\section*{Exchange isotherm and demixing threshold of a two-component monolayer}

\subsection*{Statement}
Molecules A and B fill equivalent surface sites, one per site, with fractions $x$ and $1-x$. Within each phase they mix randomly, with mixing energy $Wx(1-x)$ per molecule; domain boundaries carry no energy. The layer exchanges molecules one for one with an ideal dilute solution of fixed concentrations $c_A$, $c_B$ at temperature $T$. Let $k$ be Boltzmann's constant, $\Delta G^\circ$ the standard free energy per molecule for replacing a pure B layer by a pure A layer, and
\begin{equation}
w=\frac{W}{kT},\quad K=e^{-\Delta G^\circ/kT},\quad r=e^h=K\frac{c_A}{c_B},\quad m=2x-1 .
\end{equation}
The exchange isotherm is
\begin{equation}\label{iso}
h=\ln\frac{x}{1-x}+w(1-2x)=2\,\mathrm{artanh}\,m-wm .
\end{equation}
For $w\le2$, $x$ rises continuously with $r$. For $w>2$, it jumps at $r=1$ from $x_b=(1-m_b)/2$ to $1-x_b$, where
\begin{equation}\label{bin}
2\,\mathrm{artanh}\,m_b=wm_b,\qquad m_b>0 .
\end{equation}
A layer held at a mean composition between these values demixes into them. The A-poor branch stays metastable up to $h=h_s$, where $x=x_s=(1-m_s)/2$, and the A-rich branch down to $h=-h_s$, with
\begin{equation}\label{spin}
m_s=\sqrt{1-2/w},\qquad h_s=wm_s-2\,\mathrm{artanh}\,m_s .
\end{equation}

\subsection*{Scaling and limits}
Three energies ($W$, $\Delta G^\circ$, $kT$) and two concentrations form three dimensionless groups: $w$, $K$ and $c_A/c_B$. Equation~\eqref{iso} merges the last two into $r$. Dilution at fixed ratio therefore leaves $x$ unchanged, and $K$ shifts the isotherm rigidly along $\ln(c_A/c_B)$.

\paragraph{Small and large $r$.} With $y=re^{-w}\to0$,
\begin{equation}\label{dil}
x=y+(2w-1)y^2+O(y^3).
\end{equation}
For $r\to\infty$, replace $x$ by $1-x$ and $r$ by $1/r$.

\paragraph{Small $|w|$.} With the ideal coverage $x_0=r/(1+r)$,
\begin{equation}\label{weak}
x=x_0+wx_0(1-x_0)(2x_0-1)+O(w^2).
\end{equation}

\paragraph{Large negative $w$.} At fixed $v=h/|w|$ with $|v|<1$,
\begin{equation}\label{neg}
m=v-\frac{2}{|w|}\,\mathrm{artanh}\,v+O(w^{-2}).
\end{equation}

\paragraph{Small $|h|$.} With the real root $u=(3h/2)^{1/3}$,
\begin{equation}\label{mid}
m\simeq\frac{h}{2-w}-\frac{2h^3}{3(2-w)^4}\quad(w<2),\qquad
m\simeq u-\frac{u^3}{5}\quad(w=2).
\end{equation}

\paragraph{Just above threshold.} For $0<\delta=w/2-1\ll1$,
\begin{equation}\label{near}
\begin{gathered}
m_b\simeq\sqrt{3\delta}\left(1-\tfrac{9}{10}\delta\right),\qquad
m_s\simeq\sqrt{\delta}\left(1-\tfrac12\delta\right),\\
h_s\simeq\tfrac43\delta^{3/2}\left(1-\tfrac{3}{10}\delta\right).
\end{gathered}
\end{equation}

\paragraph{Large positive $w$.}
\begin{equation}\label{far}
\begin{gathered}
x_b\simeq e^{-w}+(2w-1)e^{-2w},\qquad
x_s\simeq\frac1{2w}+\frac1{4w^2},\\
h_s\simeq w-1-\ln(2w)+\frac1{2w}.
\end{gathered}
\end{equation}

\subsection*{Proof of the isotherm}
Replacing B by A contributes $\Delta G^\circ-kT\ln(c_A/c_B)=-kTh$, apart from mixing. The free energy of layer and solution per site, in units of $kT$ and up to a constant, is thus
\begin{equation}
g=x\ln x+(1-x)\ln(1-x)+wx(1-x)-hx .
\end{equation}
Setting $g'=0$ gives \eqref{iso}. The curvature $g''=1/[x(1-x)]-2w$ is smallest at $x=1/2$, where it equals $4-2w$. For $w\le2$ there is therefore a single minimum, which moves continuously with $h$.

For $w>2$, $g''$ vanishes at $m=\pm m_s$; inserting these ends of the stable branches into \eqref{iso} gives \eqref{spin}. At $h=0$ the minima $m=\pm m_b$ have equal depth. Their common tangent lies below $g$ between them, so an intermediate layer lowers its free energy by demixing. Since $g(x)-g(1-x)=-hm$, the lower minimum has $m$ of the sign of $h$, which proves the jump at $r=1$.

\subsection*{Derivation of the limits and crossovers}
Write \eqref{iso} as $x=y(1-x)e^{2wx}$. One iteration from $x=y$ gives \eqref{dil}, and the symmetry $(x,h)\to(1-x,-h)$ gives the opposite tail. Both factors multiplying $y$ stay near one while $(1+2|w|)y\ll1$, so the crossover lies at $y\sim1/(1+2|w|)$. For $w>2$ and $r<1$, $(1+2w)y<5e^{-2}<1$: the jump comes first.

Differentiating \eqref{iso} at fixed $h$ gives $\partial x/\partial w=x_0(1-x_0)(2x_0-1)$ at $w=0$, hence \eqref{weak}. The relative correction is at most $|w|$, which sets the crossover scale $|w|\sim1$. For negative $w$, iterating $m=v-(2/|w|)\,\mathrm{artanh}\,m$ gives \eqref{neg}, a ramp linear in $h$ that ends at $|h|\sim|w|$.

Around $m=0$,
\begin{equation}\label{ser}
h=(2-w)m+\tfrac23m^3+\tfrac25m^5+\dots
\end{equation}
Inversion gives \eqref{mid}. For $0<2-w\ll1$ the first two terms are equal at $m^2=3(2-w)/2$, so the linear response crosses over to the cube root at $|h|\simeq\sqrt6\,(2-w)^{3/2}$.

At $h=0$, \eqref{ser} gives $\delta=m_b^2/3+m_b^4/5+\dots$, so $m_b^2\simeq3\delta(1-9\delta/5)$. Equation~\eqref{spin} gives $m_s^2=\delta/(1+\delta)$ and $dh_s/dw=m_s$. Expanding the square roots and integrating from $h_s=0$ at $w=2$ yields \eqref{near}.

For large $w$, $x_b$ follows from \eqref{dil} at $r=1$, and $x_s$ from iterating $x_s(1-x_s)=1/(2w)$. Expanding $h_s=wm_s-\ln(2w)-2\ln(1-x_s)$ with $wm_s\simeq w-1-1/(2w)$ completes \eqref{far}. Define the crossover between \eqref{near} and \eqref{far} by equal absolute errors against \eqref{bin} and \eqref{spin}. It lies at $w=2.58$ for $x_b$ and at $w=3.28$ for $h_s$.

\subsection*{Numbers for a model thiol layer}
Take a model inhibitor layer of hydroxyl-ended (A) and methyl-ended (B) thiols on a gold contact at 300 K, with assumed values $w=2.5$ and $K=0.2$. Then $W=64.6$ meV and $\delta=0.25$, and the model gives:

\begin{center}
\begin{tabular}{lccc}
 & Eqs.~\eqref{bin}, \eqref{spin} & Eq.~\eqref{near} & Eq.~\eqref{far}\\
\hline
$x_b$ & 0.145 & 0.164 & 0.109\\
$x_s$ & 0.276 & 0.281 & 0.240\\
$h_s$ & 0.156 & 0.154 & 0.091
\end{tabular}
\end{center}

The near-threshold forms are the closer ones in all three rows. In the dilute limit the hydroxyl fraction is $e^{-w}=0.0821$ times its ideal value. At $c_A/c_B=1/K=5.00$ it jumps from 0.145 to 0.855. A metastable branch exists for $c_A/c_B$ between $e^{-h_s}/K=4.28$ and $e^{h_s}/K=5.84$.

If $W$ is independent of temperature, the jump vanishes at $T_c=W/2k=375$ K. Since $\delta=T_c/T-1$, the jump closes as $(T_c-T)^{1/2}$ and the metastable window $2h_s$ as $(T_c-T)^{3/2}$.

The isotherm steepens as $w$ grows, acquires a vertical tangent at $w=2$, and for the model layer with $w=2.5$ jumps from $x=0.145$ to $0.855$. The curves show the equilibrium fraction $x$ from \eqref{iso} against $c_A/c_B$ at fixed $K=0.2$, without the metastable branches. On the logarithmic axis, all are symmetric about the point $x=1/2$, $c_A/c_B=1/K=5.00$.

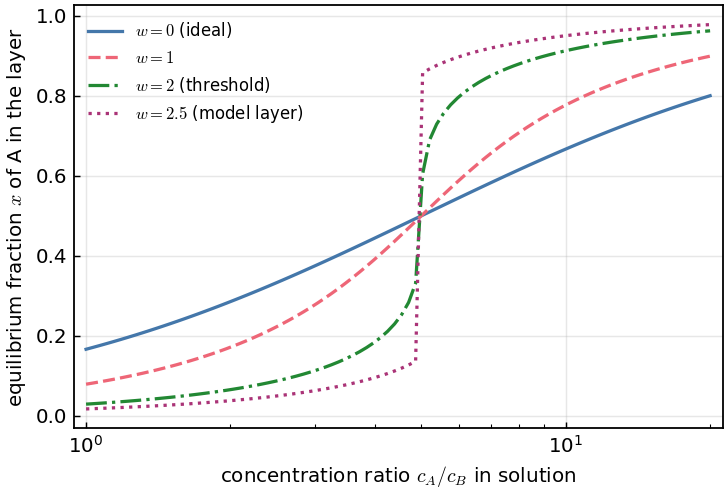

